\section*{Trap depth from the gate-bias dependence of telegraph dwell times}

An oxide trap that captures and emits single electrons switches the drain current of a small transistor between two levels. The mean time $\tau_c$ before capture and the mean time $\tau_e$ before emission fix the depth $x$ of the trap through the slope of $\ln(\tau_c/\tau_e)$ against gate voltage. The depth is counted from the channel interface, so $x=0$ is the Si/SiO$_2$ interface and $x=t_{ox}$ is the gate. This page shows what happens when one line of the derivation counts it from the gate.

\subsection*{Premises and conventions}

\begin{itemize}
\item The device is an n-channel MOSFET with grounded source and body. The drain bias is small enough for a single Fermi level $E_F$ to describe the channel, and $E_F$ does not move with the gate voltage $V_g$.
\item The trap has two charge states, differing by one electron, and exchanges electrons with the channel alone.
\item $q>0$ is the elementary charge. Potentials are measured from the neutral body; $\psi_s$ is the surface potential and $s=d\psi_s/dV_g$, with $0<s<1$.
\item The gate is an equipotential. Apart from the trap's own electron the oxide is free of charge, so its field is uniform.
\item The trap level shifts rigidly with the local potential, which excludes the potential of the trap's own electron.
\end{itemize}

With flat-band voltage $V_{fb}$ and oxide voltage $V_{ox}$, the gate voltage divides as
\begin{equation}
V_g=V_{fb}+\psi_s+V_{ox},\qquad \frac{dV_{ox}}{dV_g}=1-s .
\label{eq:divide}
\end{equation}

Over many cycles the trap is filled for the fraction $f=\tau_e/(\tau_c+\tau_e)$ of the time. In equilibrium with the channel this fraction is $f=1/\{1+g\exp[(E_T-E_F)/kT]\}$, where $g$ is the ratio of the degeneracies of the empty and the filled state. Hence
\begin{equation}
\frac{\tau_c}{\tau_e}=\frac{1-f}{f}=g\,\exp\!\left(\frac{E_T-E_F}{kT}\right).
\label{eq:balance}
\end{equation}
An electron has the potential energy $-q\psi$, so a trap at local potential $\psi_T$ has
\begin{equation}
E_T-E_F=\Delta-q\,\psi_T ,
\label{eq:level}
\end{equation}
with $\Delta$ independent of bias. Taking the logarithm of \eqref{eq:balance} and differentiating at constant $T$ and $g$ gives the measured quantity, abbreviated as $u$:
\begin{equation}
u\equiv-\frac{kT}{q}\,\frac{d\ln(\tau_c/\tau_e)}{dV_g}=\frac{d\psi_T}{dV_g}.
\label{eq:u}
\end{equation}
Thus $u$ is the fraction of a gate-voltage change that arrives at the trap. What remains is to express $\psi_T$ through the depth.

\subsection*{The device and the value of $s$}

The device has a channel length of 40 nm and an SiO$_2$ thickness of 2 nm, at 300 K. The exercise takes a slope $d\ln(\tau_c/\tau_e)/dV_g$ of −12 V$^{-1}$ at the operating point. The oxide voltage there is assumed to be 1 V.

For $s$, use a strong-inversion model in which the silicon charge consists of electrons obeying Boltzmann statistics, and in which field and electron density vanish together away from the surface. Let $z$ run into the silicon, and let $\varepsilon_s$ be its permittivity. Poisson's equation is $\psi''=qn/\varepsilon_s$. Multiplying by $\psi'$ and integrating from the field-free side to the surface, where the density is $n_s$, gives $\psi'^2/2=kTn_s/\varepsilon_s$. The charge per area therefore has the magnitude
\begin{equation}
Q_s=\sqrt{2\varepsilon_s kT n_s}\;\propto\;\exp\!\left(\frac{q\psi_s}{2kT}\right),
\end{equation}
because $n_s\propto\exp(q\psi_s/kT)$ at fixed $E_F$. Since $V_{ox}$ is proportional to $Q_s$, $dV_{ox}/d\psi_s=qV_{ox}/(2kT)$, and \eqref{eq:divide} yields
\begin{equation}
s=\frac{1}{1+dV_{ox}/d\psi_s}=\frac{2kT/q}{V_{ox}+2kT/q}.
\label{eq:s}
\end{equation}
The model gives $s=$ 0.0492, and the slope gives $u=$ 0.310. Both numbers enter the wrong and the right derivation alike.

\subsection*{Wrong attempt: do not use}

\textbf{The following derivation is wrong and ends in a wrong depth.}

``The gate sits at the potential $V_g-V_{fb}$. Going a distance $x$ into the oxide costs the fraction $x/t_{ox}$ of the oxide voltage, so the trap sits at
\begin{equation}
\psi_T=V_g-V_{fb}-\frac{x}{t_{ox}}\,V_{ox}.\qquad\text{(wrong)}
\label{eq:wrongline}
\end{equation}
Differentiation with $dV_{ox}/dV_g=1-s$ gives $u=1-(x/t_{ox})(1-s)$, and therefore
\begin{equation}
\frac{x}{t_{ox}}=\frac{1-u}{1-s}.\qquad\text{(wrong)}
\label{eq:wrongresult}
\end{equation}
With the numbers above, the trap lies 1.45 nm from the channel.''

\subsection*{The symptom}

Test \eqref{eq:wrongresult} on a trap whose answer is known beforehand. A trap at the channel interface sits at the surface potential, $\psi_T=\psi_s$, so \eqref{eq:u} gives $u=s$. Formula \eqref{eq:wrongresult} then returns $x=t_{ox}$: it places an interface trap at the gate.

The other end fails in the same way. A trap at the gate follows the gate voltage fully, so $u=1$, and the formula returns $x=0$.

The symptom is plainest for $s\to0$. The surface potential then stands still, and the dwell-time ratio of an interface trap does not respond to the gate. The wrong formula reads this missing response as the largest possible depth.

A trap in the middle of the oxide would not reveal the mistake. It has $u=(1+s)/2$, and \eqref{eq:wrongresult} correctly gives $x=t_{ox}/2$. The test therefore has to be made away from the middle of the oxide.

\subsection*{The faulty line}

The fault is in \eqref{eq:wrongline}. The words ``going a distance $x$ into the oxide'' start at the gate, whereas $x$ was defined from the channel. A trap at depth $x$ is $t_{ox}-x$ away from the gate, and this distance belongs in the line:
\begin{equation}
\psi_T=V_g-V_{fb}-\frac{t_{ox}-x}{t_{ox}}\,V_{ox}.
\label{eq:repair}
\end{equation}
The algebra after the faulty line is sound. It yields the distance from the gate under the name of the distance from the channel.

\subsection*{Mended derivation}

Inserting \eqref{eq:divide} into \eqref{eq:repair} gives the potential as seen from the channel,
\begin{equation}
\psi_T=\psi_s+\frac{x}{t_{ox}}\,V_{ox}.
\label{eq:right}
\end{equation}
At $x=0$ this is $\psi_s$, and at $x=t_{ox}$ it is $V_g-V_{fb}$, as required. Differentiation gives
\begin{equation}
u=s+\frac{x}{t_{ox}}(1-s),
\label{eq:uright}
\end{equation}
and solving for the depth,
\begin{equation}
\boxed{\;\frac{x}{t_{ox}}=\frac{-\dfrac{kT}{q}\,\dfrac{d\ln(\tau_c/\tau_e)}{dV_g}-s}{1-s}\;}
\label{eq:result}
\end{equation}

For the device above the depth is 0.549 nm from the channel, in the model with the assumed oxide voltage.

\paragraph{Strong-inversion limit.} By \eqref{eq:s}, $s\to0$ when $qV_{ox}/(2kT)\to\infty$, and \eqref{eq:result} reduces to $x/t_{ox}=u$. At finite $s$, \eqref{eq:uright} shows what this shorter form adds to the depth:
\begin{equation}
u\,t_{ox}-x=s\,(t_{ox}-x).
\end{equation}
The shorter form gives 0.620 nm here, which is 0.0713 nm too deep.

\paragraph{Window for the slope.} Since $0\le x\le t_{ox}$, equation \eqref{eq:uright} requires $s\le u\le1$. At this operating point the slope of $\ln(\tau_c/\tau_e)$ must lie between −38.7 V$^{-1}$ for a trap at the gate and −1.90 V$^{-1}$ for a trap at the channel. A slope outside this window contradicts at least one premise or input value.

\paragraph{Two bias points instead of a slope.} Equations \eqref{eq:divide} and \eqref{eq:right} are linear in $V_g$ and $\psi_s$. Subtracting them at two gate voltages shows that \eqref{eq:result} also holds for finite steps, provided that the derivative is replaced by $\Delta\ln(\tau_c/\tau_e)/\Delta V_g$ and $s$ by $\Delta\psi_s/\Delta V_g$ over the same interval.

\subsection*{Size of the error}

Let $x_w$ be the wrong depth. Adding \eqref{eq:wrongresult} and \eqref{eq:result} gives $x_w+x=t_{ox}$, so
\begin{equation}
x_w-x=t_{ox}-2x .
\label{eq:error}
\end{equation}

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value (nm)\\
\hline
Correct depth $x$ & 0.549\\
Wrong depth $x_w$ & 1.45\\
Error $x_w-x$ & 0.902\\
\hline
\end{tabular}
\end{center}

The wrong depth is 2.64 times the correct one, and it moves the trap from the channel half of the oxide into the gate half.

The correct and the wrong depth agree only in the middle of the oxide, at a slope of −20.3 V$^{-1}$, and separate towards both interfaces. The figure shows $x$ and $x_w$ against the slope $d\ln(\tau_c/\tau_e)/dV_g$, with $t_{ox}=$ 2 nm, $T=$ 300 K and $V_{ox}=$ 1 V held fixed. At the slope of the device above, marked by the vertical line, the wrong depth is the larger one; on the other side of the crossing it is the smaller one.

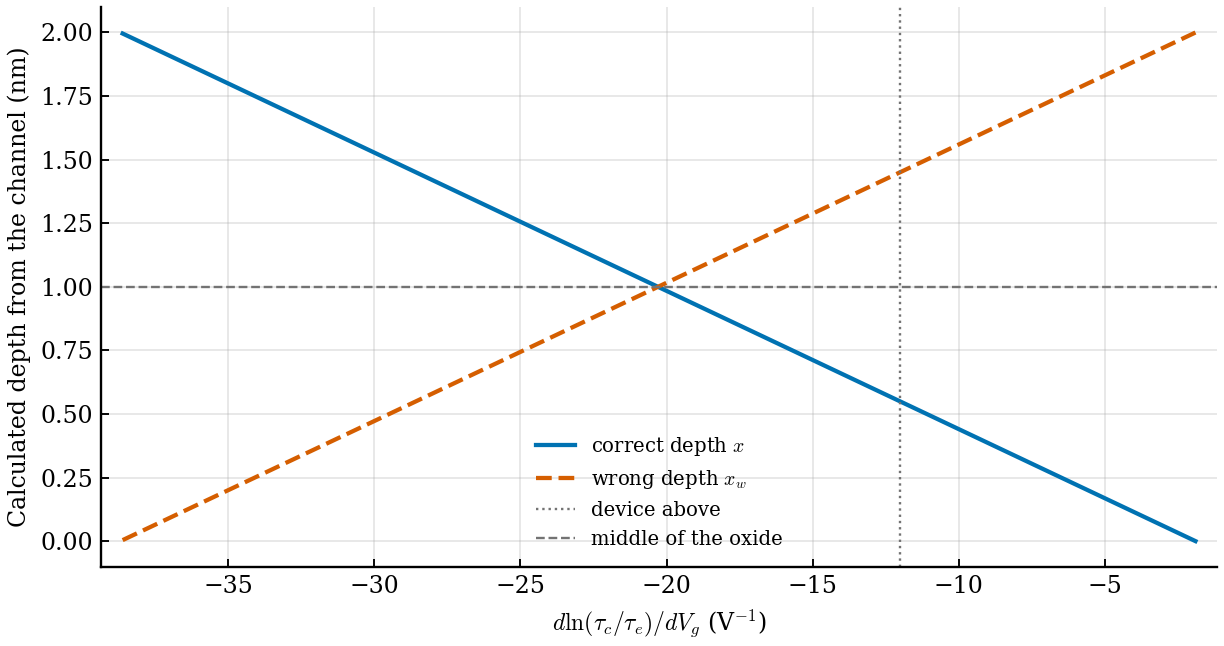

The error carries over to the threshold shift caused by the trapped electron. Spread the charge $-q$ uniformly over the gate area $WL$ at depth $x$, and hold the channel charge fixed. The oxide field between the channel and this sheet is then unchanged. Between the sheet and the gate it grows by $q/(\varepsilon_{ox}WL)$, where $\varepsilon_{ox}$ is the oxide permittivity. The extra gate voltage is this field times the distance to the gate:
\begin{equation}
\Delta V_{th}=\frac{q\,(t_{ox}-x)}{\varepsilon_{ox}WL}.
\end{equation}
With an assumed width of 100 nm and an assumed relative permittivity of 3.9, the correct depth gives 1.68 mV. The wrong depth gives 0.637 mV.

\subsection*{Exercise}

A second trap in the same device, at the same operating point, has a slope of −30 V$^{-1}$. Find its depth and the sign of the error that the slip would cause.

\emph{Solution.} Equation \eqref{eq:result} gives 1.53 nm from the channel. The slip would give 0.472 nm. This trap lies in the gate half of the oxide, so $t_{ox}-2x$ is negative and the slip makes the trap appear too shallow.